\section*{Front and end resistance of Ni contacts on monolayer MoS$_2$}

\paragraph{Problem.}
Three identical Ni contacts, numbered 1, 2 and 3 in order, lie across a strip of monolayer MoS$_2$. Each contact covers the full strip width $W=2~\mu\mathrm{m}$ and has the length $L=200$~nm along the strip. The gap between contacts 1 and 2 is $d_{12}=200$~nm, and the gap between contacts 2 and 3 is $d_{23}=800$~nm. The strip ends at the outer edges of contacts 1 and 3. The following readings are made up for this exercise, so the results describe this model device:
\begin{itemize}
\item resistance between the metals of contacts 1 and 2, contact 3 floating: $R_{12}=3040~\Omega$;
\item resistance between the metals of contacts 2 and 3, contact 1 floating: $R_{23}=9040~\Omega$;
\item end resistance of contact 2: with a current $I_0$ driven from contact 1 to contact 2, the potential of metal 3 minus that of metal 2, divided by $I_0$, is $R_e=138~\Omega$.
\end{itemize}
Separate leads carry current and sense voltage, so lead resistance does not enter. Find the sheet resistance $R_{sh}$ of the gaps, the sheet resistance $R_k$ beneath the metal, the contact resistivity $\rho_c$ and the transfer length $L_T=\sqrt{\rho_c/R_k}$. Decide whether the assumption $R_k=R_{sh}$ agrees with the end reading.

\paragraph{Premises.}
Each metal is an equipotential. Potential and current in the MoS$_2$ sheet depend on the coordinate $x$ along the strip alone. The sheet resistances are constants, $R_{sh}$ in the gaps and $R_k$ beneath every contact. The interface is ohmic: a potential difference $V$ between sheet and metal drives the current density $V/\rho_c$ across it. The edge of the metal adds no resistance of its own, and the sheet exchanges current with nothing but the contacts.

\section*{Solution}

\paragraph{1. ``The contact resistance'': between which two points?}
The front resistance $R_f$ of a contact is the potential difference between the sheet at the edge where current arrives and the metal, divided by the total current. This choice makes a two-contact resistance a plain sum. Follow a path from metal 1 to the sheet at its inner edge, through the gap, and from the edge of contact 2 into metal 2. The three potential drops give
\begin{equation}
R_{12}=2R_f+\frac{R_{sh}d_{12}}{W},\qquad
R_{23}=2R_f+\frac{R_{sh}d_{23}}{W}.
\label{eq:total}
\end{equation}
Both contacts contribute the same $R_f$, although current leaves one metal and enters the other. Reversing the current reverses every potential difference in a linear contact, and the ratio stays the same.

Subtracting the two totals removes $R_f$:
\begin{equation}
R_{sh}=W\,\frac{R_{23}-R_{12}}{d_{23}-d_{12}}
=2~\mu\mathrm{m}\times\frac{6000~\Omega}{0.600~\mu\mathrm{m}}
=20~\mathrm{k}\Omega .
\end{equation}
This is a resistance per square; the square is a ratio of lengths and carries no unit. Inserting the result in the first total gives
\begin{equation}
R_f=\frac12\left(R_{12}-\frac{R_{sh}d_{12}}{W}\right)
=\frac12\left(3040~\Omega-2000~\Omega\right)
=520~\Omega .
\end{equation}
The sheet beneath the metal has not entered as a separate quantity yet. It is contained in $R_f$.

\paragraph{2. ``Current balance'': where do the two minus signs come from?}
Take contact 2 while current arrives from contact 1. Put $x=0$ at the edge facing contact 1 and $x=L$ at the edge facing contact 3. Let $V(x)$ be the sheet potential relative to metal 2, and let $I(x)$ be the current in the sheet, positive towards larger $x$.

A slice of length $dx$ has the resistance $R_k\,dx/W$ along the sheet. Potential falls in the direction of the current, which gives the first minus sign. The same slice has the interface area $W\,dx$ and passes the current $VW\,dx/\rho_c$ up into the metal. The sheet current decreases by this amount, which gives the second:
\begin{equation}
\frac{dV}{dx}=-\frac{R_k}{W}\,I,\qquad
\frac{dI}{dx}=-\frac{W}{\rho_c}\,V .
\label{eq:line}
\end{equation}
The units agree: $R_kI/W$ is in V/$\mu$m, and $WV/\rho_c$, with $\rho_c$ in $\Omega\,\mu\mathrm{m}^2$, is in A/$\mu$m. Differentiating the first equation and inserting the second gives
\begin{equation}
\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_k}} .
\label{eq:second}
\end{equation}
The gap value $R_{sh}$ is absent, because the slice lies beneath the metal.

\paragraph{3. ``No current at the far edge'': but the sheet goes on to contact 3.}
Metal 3 is connected to an ideal voltmeter and takes no net current. The strip ends at the outer edge of contact 3, so no current passes there either. Current conservation for contact 3 as a whole then requires zero current at its inner edge. The gap between contacts 2 and 3 therefore carries no current, and
\begin{equation}
I(0)=I_0,\qquad I(L)=0 .
\label{eq:boundary}
\end{equation}
These conditions hold even though the sheet is continuous at $x=L$.

\paragraph{4. ``The third contact reads $V(L)$'': through its own contact resistance?}
The gap carries no current, so the sheet potential is constant from $x=L$ to the inner edge of contact 3. It remains to show that metal 3 has the potential of the sheet below it. Let $\varphi$ be the sheet potential beneath contact 3 relative to metal 3. It obeys $\varphi''=\varphi/L_T^2$, and $\varphi'=0$ at both edges because the sheet current vanishes there. Multiply the equation by $\varphi$, integrate over the contact and integrate by parts:
\begin{equation}
\int\left(\varphi'^2+\frac{\varphi^2}{L_T^2}\right)dx
=\bigl[\varphi\varphi'\bigr]_{\text{edges}}=0 .
\end{equation}
The integrand is a sum of squares, so $\varphi=0$ everywhere beneath contact 3. Its contact resistivity drops out of the reading, and
\begin{equation}
R_f=\frac{V(0)}{I_0},\qquad R_e=\frac{V(L)}{I_0}.
\label{eq:def}
\end{equation}

\paragraph{5. ``Subtract the squares'': why squares?}
The two equations \eqref{eq:line} have a conserved combination, which can be found before they are solved. Define the resistance
\begin{equation}
Z=\frac{\sqrt{\rho_cR_k}}{W}
\end{equation}
and differentiate $V^2-Z^2I^2$:
\begin{equation}
\frac{d}{dx}\left(V^2-Z^2I^2\right)
=-\frac{2R_k}{W}VI+\frac{2Z^2W}{\rho_c}VI=0 .
\label{eq:invariant}
\end{equation}
The two terms cancel because $Z^2W/\rho_c=R_k/W$. Equate the values of the combination at the two edges. At $x=0$ it is $V(0)^2-Z^2I_0^2$, and at $x=L$ it is $V(L)^2$. Division by $I_0^2$ gives
\begin{equation}
R_f^2-R_e^2=Z^2=\frac{\rho_cR_k}{W^2}.
\label{eq:squares}
\end{equation}
The length $L$ has disappeared. The step also holds if $\rho_c$ and $R_k$ vary along the contact while their product stays constant, since a constant $Z$ was all that the differentiation needed.

\paragraph{6. ``The ratio is a hyperbolic cosine'': what fixes its argument?}
The ratio needs the profile, and here $\rho_c$ and $R_k$ are again separate constants. The solution of \eqref{eq:second} with zero slope at $x=L$ is
\begin{equation}
V(x)=V(L)\cosh\frac{L-x}{L_T}.
\end{equation}
Measuring distance from the far edge removes the hyperbolic sine, whose slope there is not zero. At $x=0$ this gives
\begin{equation}
\frac{R_f}{R_e}=\cosh u,\qquad u=\frac{L}{L_T}.
\label{eq:ratio}
\end{equation}
Together, \eqref{eq:squares} and \eqref{eq:ratio} give the separate resistances. Inserting $R_f=R_e\cosh u$ in \eqref{eq:squares} leaves $R_e^2\sinh^2u=Z^2$, and therefore
\begin{equation}
R_f=Z\coth u,\qquad R_e=\frac{Z}{\sinh u}.
\label{eq:separate}
\end{equation}

\paragraph{7. ``Hence $\rho_c$ and $R_k$'': how the two relations are inverted.}
The difference of squares fixes the product $\rho_cR_k$. The ratio fixes the quotient $\rho_c/R_k=L_T^2$. For $u>0$ the hyperbolic cosine increases from 1 without bound, so every pair of readings with $R_f>R_e>0$ has one solution:
\begin{equation}
L_T=\frac{L}{\operatorname{arcosh}(R_f/R_e)},\qquad
\rho_c=WZL_T,\qquad
R_k=\frac{WZ}{L_T}.
\label{eq:invert}
\end{equation}
The last two follow from $WZ=\sqrt{\rho_cR_k}$ on multiplying and dividing by $L_T=\sqrt{\rho_c/R_k}$. With the readings,
\begin{equation}
u=\operatorname{arcosh}\frac{520~\Omega}{138~\Omega}=2.002,\qquad
L_T=\frac{200~\mathrm{nm}}{2.002}=99.9~\mathrm{nm},
\end{equation}
\begin{equation}
Z=\sqrt{(520~\Omega)^2-(138~\Omega)^2}=501~\Omega .
\end{equation}
The contact resistivity is
\begin{equation}
\rho_c=2~\mu\mathrm{m}\times 501~\Omega\times 0.0999~\mu\mathrm{m}
=100~\Omega\,\mu\mathrm{m}^2 ,
\end{equation}
and the sheet resistance beneath the metal is
\begin{equation}
R_k=\frac{2~\mu\mathrm{m}\times 501~\Omega}{0.0999~\mu\mathrm{m}}
=10.0~\mathrm{k}\Omega .
\end{equation}
In this model device the sheet beneath the metal has a lower resistance than the sheet in the gaps.

\paragraph{8. ``Current enters within a transfer length'': how much of it?}
From \eqref{eq:line} and the profile, the sheet current is $I(x)=I_0\sinh[(L-x)/L_T]/\sinh u$. For $u>1$, the fraction that has passed into the metal by $x=L_T$ is
\begin{equation}
f=1-\frac{\sinh(u-1)}{\sinh u}
=1-\frac1e\,\frac{1-e^{-2(u-1)}}{1-e^{-2u}} .
\end{equation}
The last quotient is below 1 and tends to 1 for a long contact. The familiar fraction $1-1/e=0.632$ is thus the long-contact limit, and a finite contact exceeds it. Here $f=0.676$.

\paragraph{9. ``For a short contact, take the difference'': where does the factor 2 come from?}
Subtracting the two expressions in \eqref{eq:separate} gives
\begin{equation}
R_f-R_e=Z\,\frac{\cosh u-1}{\sinh u}=Z\tanh\frac u2 .
\end{equation}
Since $Zu=R_kL/W$, the limit of small $u$ is $R_f-R_e\to R_kL/(2W)$. The factor 2 has a direct meaning. In this limit current leaves the sheet evenly along the contact, so the sheet current falls linearly from $I_0$ to zero, and its mean is $I_0/2$. The separate expansions are
\begin{equation}
R_f=\frac{\rho_c}{WL}+\frac{R_kL}{3W}+\dots,\qquad
R_e=\frac{\rho_c}{WL}-\frac{R_kL}{6W}+\dots
\end{equation}
The difference of the second terms is again $R_kL/(2W)$. Because $\tanh(u/2)<u/2$, the short-contact estimate $2W(R_f-R_e)/L$ lies below $R_k$ at any finite $u$. For the present readings it gives $7.64$~k$\Omega$ instead of $10.0$~k$\Omega$.

\paragraph{10. ``Read off the parameters'': what a reading error does.}
Differentiate the logarithms of \eqref{eq:invert} at fixed $L$ and $W$. To first order,
\begin{equation}
\frac{d\rho_c}{\rho_c}=\left(\coth^2u-\frac{\coth u}{u}\right)\frac{dR_f}{R_f}
+\left(\frac{\coth u}{u}-\frac1{\sinh^2u}\right)\frac{dR_e}{R_e},
\end{equation}
\begin{equation}
\frac{dR_k}{R_k}=\left(\coth^2u+\frac{\coth u}{u}\right)\frac{dR_f}{R_f}
-\left(\frac{\coth u}{u}+\frac1{\sinh^2u}\right)\frac{dR_e}{R_e}.
\end{equation}
In each line the two coefficients add to 1, as they must: scaling both resistances by a common factor leaves $u$ unchanged and scales $\rho_c$ and $R_k$ by that factor. The coefficients of $dR_f/R_f$ are here $0.558$ for $\rho_c$ and $1.59$ for $R_k$.

The front resistance is itself a difference of readings. Solving \eqref{eq:total} gives
\begin{equation}
R_f=\frac{d_{23}R_{12}-d_{12}R_{23}}{2(d_{23}-d_{12})},\qquad
\frac{dR_f}{R_f}=\frac{d_{23}R_{12}}{2(d_{23}-d_{12})R_f}\,\frac{dR_{12}}{R_{12}},
\end{equation}
with $R_{23}$ held fixed in the second expression. Its prefactor is $3.90$. An increase of $R_{12}$ by 1 percent, with the other readings unchanged, therefore raises the inferred $R_k$ by $6.21$ percent and $\rho_c$ by $2.17$ percent to first order.

\paragraph{11. ``Set $R_k=R_{sh}$'': a test by the end reading.}
Under this assumption $R_f$ alone would determine the contact. Write $v$ for the resulting value of $L/L_T$. Since $Z=R_kL_T/W$, the first expression in \eqref{eq:separate} becomes
\begin{equation}
v\tanh v=\frac{R_{sh}L}{WR_f}=3.85 .
\end{equation}
The left side increases with $v>0$, so there is one positive root, $v=3.85$. It gives the transfer length $L/v=52.0$~nm and the contact resistivity $R_{sh}(L/v)^2=54.0~\Omega\,\mu\mathrm{m}^2$, which is below the value found in comment 7. The assumption also predicts an end resistance,
\begin{equation}
\frac{R_f}{\cosh v}=22.1~\Omega ,
\end{equation}
whereas the reading is $138~\Omega$. Under the stated premises and with the readings as given, $R_k=R_{sh}$ is rejected. The two-contact readings cannot reveal this contradiction, because both models reproduce the same $R_{sh}$ and $R_f$.

The two potential profiles beneath contact 2 start from the same value at the front edge and separate further in; at the far edge the profile for $R_k=R_{sh}$ lies well below the measured $R_e$, which the other was fitted to meet. Plotted is $V(x)/I_0$ for $L=200$~nm and $R_f=520~\Omega$, with $L_T=99.9$~nm from the end reading and $L_T=52.0$~nm under the assumption $R_k=R_{sh}$.

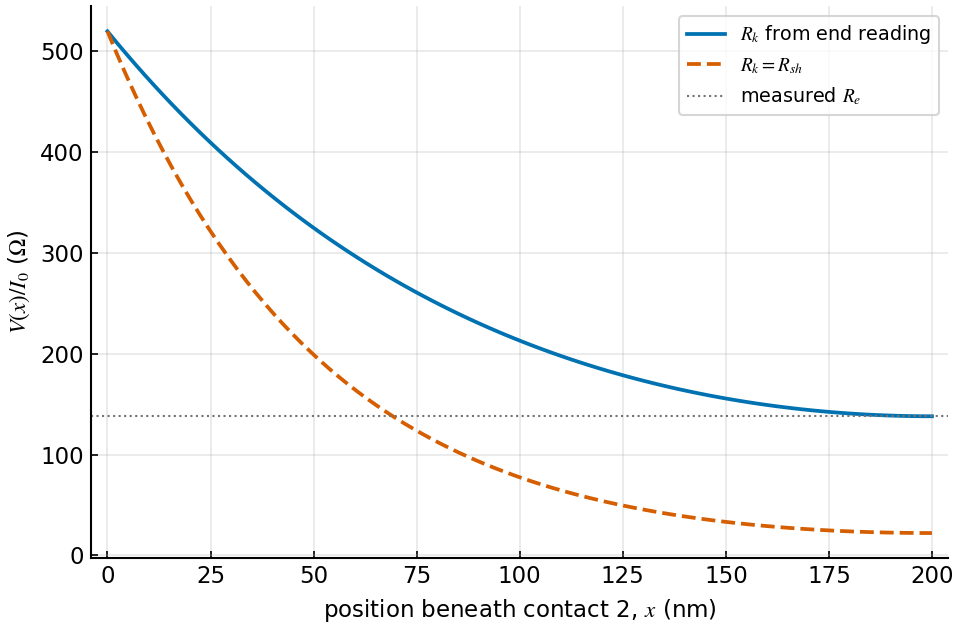

\paragraph{Answer.}
\begin{center}
\begin{tabular}{ll}
Sheet resistance in the gaps & $R_{sh}=20$ k$\Omega$ per square\\
Sheet resistance beneath the metal & $R_k=10.0$ k$\Omega$ per square\\
Contact resistivity & $\rho_c=100~\Omega\,\mu$m$^2$\\
Transfer length & $L_T=99.9$ nm
\end{tabular}
\end{center}
The end reading contradicts $R_k=R_{sh}$.